\section*{Optimum pH for anchoring palladium on a pyridine monolayer}

A glass surface carries a silane monolayer whose outer ends are pyridine groups. Dissolved palladium(II) binds to the pyridine nitrogen, and the bound palladium is the seed for a later electroless deposit. Acid protonates the nitrogen, while base hydrolyses the palladium. The task is to find the pH at which the largest fraction of the pyridine groups carries palladium, and the value of that fraction.

Cover the text below each question marked \textbf{Predict}, write down an answer, and then read on.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item Every pyridine group is an equivalent site. It is free ($\mathrm{B}$), protonated ($\mathrm{BH}$) or occupied by one palladium ($\mathrm{MB}$). Charges are left out of the symbols.
\item Dissolved palladium has two forms, unhydrolysed $\mathrm{M}$ and singly hydrolysed $\mathrm{MOH}$. No palladium precipitates.
\item $\mathrm{M}$ binds to $\mathrm{B}$. The pairs $\mathrm{M}$ with $\mathrm{BH}$, $\mathrm{MOH}$ with $\mathrm{B}$, and $\mathrm{MOH}$ with $\mathrm{BH}$ do not bind.
\item All reactions are at equilibrium at one temperature. Their constants depend neither on pH nor on coverage. The concentration of any background ligand, such as chloride, is fixed and is absorbed into the constants.
\item The solution is ideal. With $h=[\mathrm{H^+}]/(1\ \mathrm{mol/L})$, the pH is $-\log_{10}h$.
\item The total dissolved palladium concentration $c=[\mathrm{M}]+[\mathrm{MOH}]$ is held constant while the pH is varied. It does not include palladium on the surface.
\end{enumerate}

Let $\theta_{\mathrm B}$, $\theta_{\mathrm{BH}}$ and $\theta$ be the fractions of all sites that are free, protonated and occupied. The three equilibria are
\begin{equation}
\mathrm{BH}\rightleftharpoons \mathrm{B}+\mathrm{H^+},\qquad
K_a=\frac{\theta_{\mathrm B}\,h}{\theta_{\mathrm{BH}}},
\label{eq:ka}
\end{equation}
\begin{equation}
\mathrm{M}+\mathrm{H_2O}\rightleftharpoons \mathrm{MOH}+\mathrm{H^+},\qquad
K_h=\frac{[\mathrm{MOH}]\,h}{[\mathrm{M}]},
\label{eq:kh}
\end{equation}
\begin{equation}
\mathrm{M}+\mathrm{B}\rightleftharpoons \mathrm{MB},\qquad
K=\frac{\theta}{\theta_{\mathrm B}\,[\mathrm{M}]}.
\label{eq:k}
\end{equation}
The water activity is set to 1. Thus $K_a$ and $K_h$ are pure numbers, with $\mathrm{p}K_a=-\log_{10}K_a$ and $\mathrm{p}K_h=-\log_{10}K_h$, while $K$ has the unit of an inverse concentration.

\subsection*{2. How much of each partner can react?}

\textbf{Predict.} As the pH rises, which way does the share of free pyridine move, and which way the share of unhydrolysed palladium?

Start with the sites that hold no palladium. Equation~(\ref{eq:ka}) gives $\theta_{\mathrm{BH}}=\theta_{\mathrm B}h/K_a$. The free share of these vacant sites is therefore
\begin{equation}
f=\frac{\theta_{\mathrm B}}{\theta_{\mathrm B}+\theta_{\mathrm{BH}}}
=\frac{1}{1+h/K_a}.
\label{eq:f}
\end{equation}
For the solution, equation~(\ref{eq:kh}) gives $[\mathrm{MOH}]=[\mathrm{M}]K_h/h$. The unhydrolysed share is
\begin{equation}
g=\frac{[\mathrm{M}]}{c}=\frac{1}{1+K_h/h}.
\label{eq:g}
\end{equation}
Raising the pH lowers $h$, so $f$ rises and $g$ falls. The two shares move in opposite directions.

\subsection*{3. From shares to coverage}

\textbf{Predict.} Is the coverage simply proportional to $fg$?

The vacant sites make up the fraction $1-\theta$, so $\theta_{\mathrm B}=f(1-\theta)$. Put this and $[\mathrm{M}]=gc$ into equation~(\ref{eq:k}):
\begin{equation}
\theta=K\,f(1-\theta)\,g\,c .
\end{equation}
Collect the terms in $\theta$ and define $\phi=fg$:
\begin{equation}
\theta\,(1+Kc\,\phi)=Kc\,\phi
\quad\Longrightarrow\quad
\theta=\frac{Kc\,\phi}{1+Kc\,\phi}.
\label{eq:theta}
\end{equation}
The coverage is not proportional to $\phi$, because the sites can fill up. It does, however, increase with $\phi$:
\begin{equation}
\frac{d\theta}{d\phi}=\frac{Kc}{(1+Kc\,\phi)^2}>0 .
\end{equation}
At fixed $K$ and $c$, the pH that maximises $\phi$ therefore also maximises $\theta$.

\textbf{Predict.} Will the optimum pH depend on $K$ or on $c$?

It will not. The product $\phi$ contains $h$, $K_a$ and $K_h$, but neither $K$ nor $c$.

\subsection*{4. Locating the maximum}

Multiply equations~(\ref{eq:f}) and~(\ref{eq:g}) after clearing the inner fractions:
\begin{equation}
\phi=\frac{K_a}{K_a+h}\,\frac{h}{h+K_h}
=\frac{K_a h}{h^2+(K_a+K_h)h+K_aK_h}.
\label{eq:phi}
\end{equation}

\textbf{Predict.} When you differentiate this quotient, which terms in the numerator cancel?

The quotient rule gives the numerator
\begin{equation}
K_a\left[h^2+(K_a+K_h)h+K_aK_h-h(2h+K_a+K_h)\right]
=K_a\,(K_aK_h-h^2).
\end{equation}
The terms linear in $h$ cancel, and
\begin{equation}
\frac{d\phi}{dh}=\frac{K_a\,(K_aK_h-h^2)}{(h+K_a)^2(h+K_h)^2}.
\label{eq:dphi}
\end{equation}
The denominator is positive. The derivative is positive for $h<\sqrt{K_aK_h}$ and negative for $h>\sqrt{K_aK_h}$. Hence $\phi$ has one maximum over all $h>0$, at
\begin{equation}
h_*=\sqrt{K_aK_h}.
\end{equation}
Taking $-\log_{10}$ of both sides gives
\begin{equation}
\boxed{\ \mathrm{pH}_*=\frac{\mathrm{p}K_a+\mathrm{p}K_h}{2}\ }
\label{eq:ph}
\end{equation}

\subsection*{5. The height of the maximum}

Define
\begin{equation}
r=\sqrt{\frac{K_h}{K_a}}=10^{(\mathrm{p}K_a-\mathrm{p}K_h)/2}.
\end{equation}

\textbf{Predict.} At the optimum, which share is larger, free pyridine $f$ or unhydrolysed palladium $g$?

At $h=h_*$ the two ratios in equations~(\ref{eq:f}) and~(\ref{eq:g}) are
\begin{equation}
\frac{h_*}{K_a}=\sqrt{\frac{K_h}{K_a}}=r,
\qquad
\frac{K_h}{h_*}=\sqrt{\frac{K_h}{K_a}}=r .
\end{equation}
The shares are equal, $f_*=g_*=1/(1+r)$. Their product is
\begin{equation}
\phi_*=\frac{1}{(1+r)^2}.
\end{equation}
Insert $\phi_*$ into equation~(\ref{eq:theta}) and multiply numerator and denominator by $(1+r)^2$:
\begin{equation}
\boxed{\ \theta_*=\frac{Kc}{Kc+\left(1+\sqrt{K_h/K_a}\right)^2}\ }
\label{eq:max}
\end{equation}

Two limits show what the squared bracket does. When $r\to0$, equation~(\ref{eq:max}) becomes $Kc/(1+Kc)$, the coverage with every vacant site free and all dissolved palladium unhydrolysed. When $K_h=K_a$, the bracket gives 4: half of each partner is usable, so a given coverage requires four times the $Kc$ of the first limit.

\subsection*{6. How wide is the pH window?}

Measure the distance from the optimum by
\begin{equation}
u=(\mathrm{pH}-\mathrm{pH}_*)\ln 10,\qquad h=h_*e^{-u}.
\end{equation}
Then $h/K_a=re^{-u}$ and $K_h/h=re^{u}$, and the product of the two denominators is
\begin{equation}
\frac1\phi=(1+re^{-u})(1+re^{u})=1+r^2+2r\cosh u .
\end{equation}

\textbf{Predict.} What happens to the coverage if the pH is too high by one unit instead of too low by one unit?

Dividing numerator and denominator of equation~(\ref{eq:theta}) by $\phi$ gives
\begin{equation}
\theta=\frac{Kc}{Kc+1+r^2+2r\cosh u}.
\label{eq:cosh}
\end{equation}
Since $\cosh u$ is even, both errors cost the same coverage. The causes are exchanged: replacing $u$ by $-u$ swaps the values of $f$ and $g$.

The edges of the window in which $\theta\ge\theta_*/2$ follow by making the denominator of equation~(\ref{eq:cosh}) twice its minimum value:
\begin{equation}
Kc+1+r^2+2r\cosh u=2Kc+2(1+r)^2 .
\end{equation}
Solve for $\cosh u$ and convert back to pH:
\begin{equation}
\mathrm{pH}_{\pm}=\mathrm{pH}_*\pm\frac{1}{\ln 10}\,
\mathrm{arcosh}\!\left(\frac{Kc+1+4r+r^2}{2r}\right).
\label{eq:window}
\end{equation}
The argument exceeds 1 because its numerator is greater than $2r$. The position of the window's centre is independent of $Kc$, but its width increases with $Kc$: a larger $Kc$ makes the coverage more tolerant of a pH error.

\subsection*{7. What if the bath is closed?}

So far $c$ was held constant. Now fix the total palladium in a closed bath instead. Let $c_t$ be that total per volume of solution, and $s$ the number of moles of sites per volume of solution. Palladium conservation gives $c=c_t-s\theta$.

\textbf{Predict.} Does the optimum pH shift when the surface depletes the bath?

Equation~(\ref{eq:theta}) is equivalent to $\theta/(1-\theta)=Kc\,\phi$. With the depleted concentration,
\begin{equation}
K\phi=\frac{\theta}{(1-\theta)(c_t-s\theta)} .
\end{equation}
Differentiate the right-hand side with respect to $\theta$:
\begin{equation}
\frac{d(K\phi)}{d\theta}=\frac{1}{(1-\theta)^2(c_t-s\theta)}
+\frac{s\theta}{(1-\theta)(c_t-s\theta)^2}>0 .
\end{equation}
Both terms are positive because $\theta<1$ and $c_t-s\theta>0$. Coverage still increases with $\phi$, so equation~(\ref{eq:ph}) stands unchanged. Equation~(\ref{eq:max}) also holds, provided that $c$ is the concentration left in solution at the optimum.

\subsection*{8. Numerical illustration: pyridine-terminated silane on glass}

Take a model monolayer with an assumed $\mathrm{p}K_a=5.0$ for its pyridine groups. The palladium solution has an assumed $\mathrm{p}K_h=6.0$, and the assumed affinity is $K=50\ \mathrm{m^3/mol}$. The dissolved palladium concentration is held at $c=0.1\ \mathrm{mol/m^3}$. The results belong to this model.

\textbf{Predict.} Before calculating the coverage, find the optimum pH and decide which two numbers you need next.

Equation~(\ref{eq:ph}) gives
\begin{equation}
\mathrm{pH}_*=\frac{5.0+6.0}{2}=5.50.
\end{equation}
The two numbers needed for the height are
\begin{equation}
Kc=5.00,\qquad
r=10^{(5.0-6.0)/2}=0.316.
\end{equation}
The squared bracket is $(1+r)^2=1.73$, and equation~(\ref{eq:max}) yields
\begin{equation}
\theta_*=\frac{5.00}{5.00+1.73}=0.743.
\end{equation}
With neither protonation nor hydrolysis, the same $Kc$ would give $Kc/(1+Kc)=0.833$.

Now compare the optimum with a solution at pH $3.0$ and with its mirror image on the alkaline side of the optimum, at pH $2\,\mathrm{pH}_*-3.0=8.00$.

\textbf{Predict.} Which entries in the first and last rows of the table must agree?

\begin{center}
\begin{tabular}{cccc}
\hline
pH & free share $f$ & unhydrolysed share $g$ & coverage $\theta$\\
\hline
$3.00$ & $0.00990$ & $0.999$ & $0.0471$\\
$5.50$ & $0.760$ & $0.760$ & $0.743$\\
$8.00$ & $0.999$ & $0.00990$ & $0.0471$\\
\hline
\end{tabular}
\end{center}

The coverages agree, and $f$ and $g$ change places. In the first row the coverage is lost to protonated pyridine, in the last row to hydrolysed palladium. Either way it is less than a tenth of the optimum value.

The coverage $\theta$ peaks at the pH where the rising curve of the free share $f$ crosses the falling curve of the unhydrolysed share $g$. All three are plotted against pH for the model layer, with $\mathrm{p}K_a=5.0$, $\mathrm{p}K_h=6.0$ and $Kc=5$ held fixed. On both sides of $\mathrm{pH}_*$ the coverage falls off symmetrically, while $f$ and $g$ are mirror images of each other.

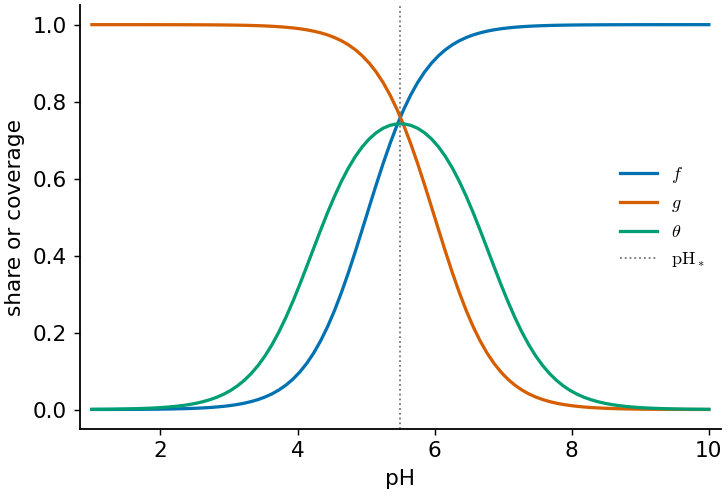

Finally, equation~(\ref{eq:window}) places the edges of the half-maximum window at pH $4.13$ and pH $6.87$. For this model layer, the best setting is pH $5.50$, where palladium occupies $74.3$\,\% of the pyridine groups.